How far can a dense solver be trusted near the band edge? Residual bounds for a D⁻ centre

The question

A D⁻ centre is a donor that holds two electrons, the semiconductor counterpart of H⁻. Its ionisation threshold is the energy at which one electron stays on the donor and the other sits at the conduction band edge. A dense solver returns an energy ρ below this threshold. How wide is the error bar on ρ, and how does it respond when one of these is changed?

1. The number of grid points is raised.
2. The band edge is known less well.
3. A gate shifts all energies rigidly.
4. The donor attracts the outer electron less strongly.

The bounds

Let H be a bounded real symmetric matrix, finite or infinite, and let x be a real vector of unit length. Define

ρ = x·Hx,  r = Hx − ρx.

Then r is orthogonal to x. For real numbers α and β, (H − α)x = r + (ρ − α)x, and likewise for β, so

x·(H − α)(H − β)x = ‖r‖² + (ρ − α)(ρ − β).  (1)

By the spectral theorem, a polynomial in H has a non-negative expectation value if the polynomial is non-negative on the spectrum of H. Three choices give the bounds.

Krylov–Weinstein. Let d be the distance from ρ to the nearest point of the spectrum. Then (λ − ρ)² − d² ≥ 0 on the spectrum, and (1) with α = β = ρ gives d ≤ ‖r‖. Some spectral point lies within ‖r‖ of ρ. For a finite matrix this point is an eigenvalue; for an infinite one it may belong to a continuum.

Kato–Temple, lower side. Let the interval (a, b) contain ρ and a single spectral point, the eigenvalue e. Then (λ − e)(λ − b) ≥ 0 on the spectrum, and (1) gives (ρ − e)(b − ρ) ≤ ‖r‖², hence

e ≥ ρ − w,  w = ‖r‖²/(b − ρ).  (2)

Kato–Temple, upper side. In the same way (λ − a)(λ − e) ≥ 0 gives e ≤ ρ + ‖r‖²/(ρ − a). If nothing lies below e, a may go to −∞, and e ≤ ρ remains.

Angle. Let e be a simple eigenvalue with unit eigenvector v, and write x = v cos θ + y sin θ with y a unit vector orthogonal to v. The part of r orthogonal to v is sin θ (H − ρ)y. Its length is at least |sin θ| times the distance δ from ρ to the rest of the spectrum. Hence |sin θ| ≤ ‖r‖/δ. If e is the lowest spectral point and the rest begins at b, then δ = b − ρ.

The width w equals ‖r‖ multiplied by ‖r‖/(b − ρ). It is therefore smaller than ‖r‖ exactly when the residual is smaller than the gap b − ρ.

The model

The model follows the outer electron alone, in an s-wave. Its radial function (r times the wave function) has values uₙ at distances nh from the donor, with n = 1, 2, 3, … and u₀ = 0. The energy zero is the conduction band edge. With effective mass m*,

(Hu)ₙ = t(2uₙ − uₙ₋₁ − uₙ₊₁) − W uₙ δₙ₁,  t = ħ²/(2m*h²).

Here W is the attraction of the neutral donor, placed on the first grid point, and δₙ₁ is 1 for n = 1 and 0 otherwise. Assumed parameters are m* = 0.3 electron masses, h = 2 nm and W = 40 meV. They give t = 31.7 meV.

Without W the spectrum is the band from 0 to 4t. The term in W has rank one, so by Weyl's theorem it leaves this continuum in place. It is also non-positive, so it puts no level above 4t. A level below 0 needs a decaying solution uₙ ∝ pⁿ with 0 < p < 1 and energy t(2 − p − 1/p). The equation at n = 1 then demands p = t/W. For W > t there is thus a single bound level,

e = −(W − t)²/W = −1.70 meV.

All premises of (2) hold with b = 0, the ionisation threshold, whenever ρ < 0. The closed form for e serves below as a check; the bounds do not use it.

What the dense solver delivers

The solver diagonalises the N × N corner of H. Its lowest vector, for N > t/(W − t), is

xₙ ∝ sinh[(N + 1 − n)κ],  ρ = −4t sinh²(κ/2),

where κ > 0 solves W sinh(Nκ) = t sinh[(N + 1)κ]. The vector vanishes at n = N + 1, as the truncation requires, and all its components up to N have one sign, which by the Perron–Frobenius theorem marks the lowest state.

Now extend x by zeros to the infinite grid. All rows up to N are satisfied. Row N + 1 leaves −t x_N, and later rows leave nothing. Therefore

‖r‖ = t|x_N|,  x_N² = sinh²κ / S,

S = Σ sinh²(mκ) over m = 1 … N = ¼[sinh((2N + 1)κ)/sinh κ − 2N − 1].

The residual is read off the last component of the vector.

For N = 10 the results are κ = 0.227, ρ = −1.64 meV and ‖r‖ = 0.947 meV. Krylov–Weinstein gives the interval from −2.59 to −0.697 meV. It ends below the threshold, so the spectral point in it is e. Kato–Temple gives w = 0.545 meV and

−2.19 meV ≤ e ≤ −1.64 meV.

The true error ρ − e is 0.0576 meV. The angle bound is sin θ ≤ 0.576; the overlap with the infinite-grid state gives sin θ = 0.121.

Change 1: more grid points, N from 10 to 20

Reasoning. A larger corner includes the smaller one as a trial space, so ρ falls and the gap to the threshold grows. Since ρ = −4t sinh²(κ/2), κ grows too. Each ratio sinh(mκ)/sinh κ is a sum of the exponentials exp[(m − 1 − 2j)κ] over j = 0 … m − 1. These pair up into hyperbolic cosines, so the ratio does not fall as κ grows. The sum S/sinh²κ also gains terms. Hence x_N² falls, and w shrinks through both its numerator and its denominator.

For the size, take the tail of the infinite-grid state, which falls by the factor p = t/W per point. The squared residual, and with it w, should change by about p raised to twice the number of added points, a factor of 0.00985.

Calculation. The residual becomes 0.0888 meV and w becomes 0.00464 meV. The width has changed by a factor of 0.00851, which agrees with the estimate to within a factor of two.

Change 2: a less certain band edge

Suppose the band edge is certified merely to lie no lower than −0.5 meV. The matrix and its vector stay as they were at N = 10.

Reasoning. Bound (2) remains valid with b = −0.5 meV, because ρ still lies below b and no other spectral point lies between e and b. The residual is untouched. The gap shrinks, so w grows by the ratio of the old gap to the new one. The Krylov–Weinstein radius does not contain b and stays the same.

Calculation. The gap falls from 1.64 to 1.14 meV. The width rises by a factor of 1.44 to 0.783 meV.

Change 3: a rigid shift

A gate potential lowers each diagonal element of H by c = 20 meV.

Reasoning. The eigenvectors do not change. Both Hx and ρx change by −cx, so r stays the same. The energies ρ, e and b all move down by c, so b − ρ stays the same. The response of w is zero, provided that b moves with the band.

Calculation. With b = −c the width is again 0.545 meV. If b were left at 0, formula (2) would print 0.0414 meV. That is less than the true error of 0.0576 meV, so the printed lower bound would be false. The interval from ρ to 0 now contains continuum states, and the premise of (2) is broken.

Change 4: a weaker donor, W from 40 to 38 meV

Reasoning. Keep N = 10 and the original band edge. The old vector, used as a trial vector for the new matrix, has the energy ρ + x₁²ΔW, where ΔW is the reduction of W and x₁² = sinh²(Nκ)/S = 0.389. The new ρ lies at or below this value, so the gap falls by at most 0.778 meV. It does fall, since a weaker attraction raises the lowest eigenvalue. A higher ρ means a smaller κ, and by the argument of change 1 a larger x_N². The residual grows while the gap shrinks, so w grows on both counts.

Calculation. The gap falls to 0.917 meV and the residual rises to 1.19 meV. The width becomes 1.55 meV, larger by a factor of 2.84. The level itself rises from −1.70 to −1.03 meV, yet its guaranteed lower bound drops from −2.19 to −2.47 meV. A falling lower bound is here a loss of information, with no deeper binding behind it.

The lower bound ρ − w passes through a maximum as W is reduced and then drops steeply, while the level e and the upper bound ρ keep rising. The three energies are plotted against W for N = 10, m* = 0.3 electron masses, h = 2 nm and the band edge at b = 0. Towards stronger attraction the two bounds close in on e.

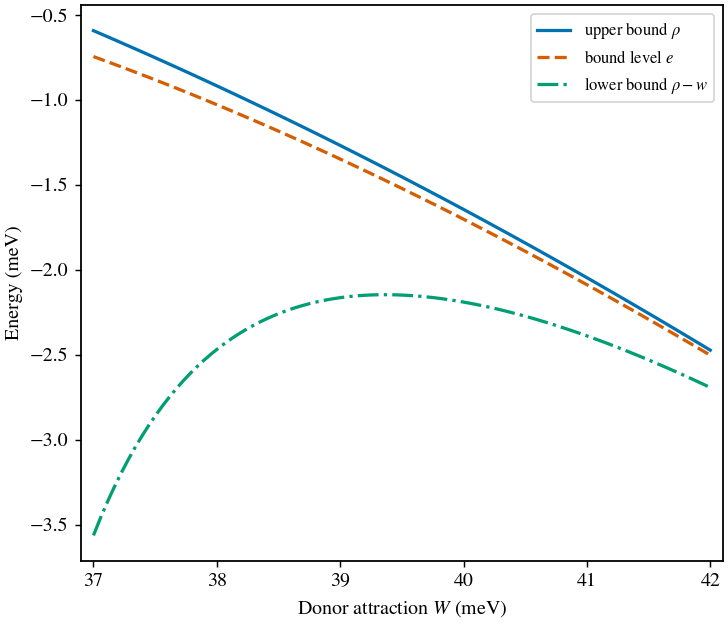

The residual now exceeds the gap. The Krylov–Weinstein interval reaches above the threshold, so it no longer separates e from the continuum. The angle bound exceeds 1 and says nothing. Bound (2) still holds, since its premise is ρ < b.

Summary of responses (energies in meV)

Case | ρ | b − ρ | ‖r‖ | w | lower bound ρ − w | e
Start | −1.64 | 1.64 | 0.947 | 0.545 | −2.19 | −1.70
1. More points | −1.70 | 1.70 | 0.0888 | 0.00464 | −1.71 | −1.70
2. Uncertain edge | −1.64 | 1.14 | 0.947 | 0.783 | −2.43 | −1.70
3. Rigid shift | −21.6 | 1.64 | 0.947 | 0.545 | −22.2 | −21.7
4. Weaker donor | −0.917 | 0.917 | 1.19 | 1.55 | −2.47 | −1.03

To predict a response, ask two questions: what happens to the residual, and what happens to the distance from ρ to the threshold? The width follows the square of the first and the inverse of the second. For this model, adding grid points improves both, and weakening the donor worsens both.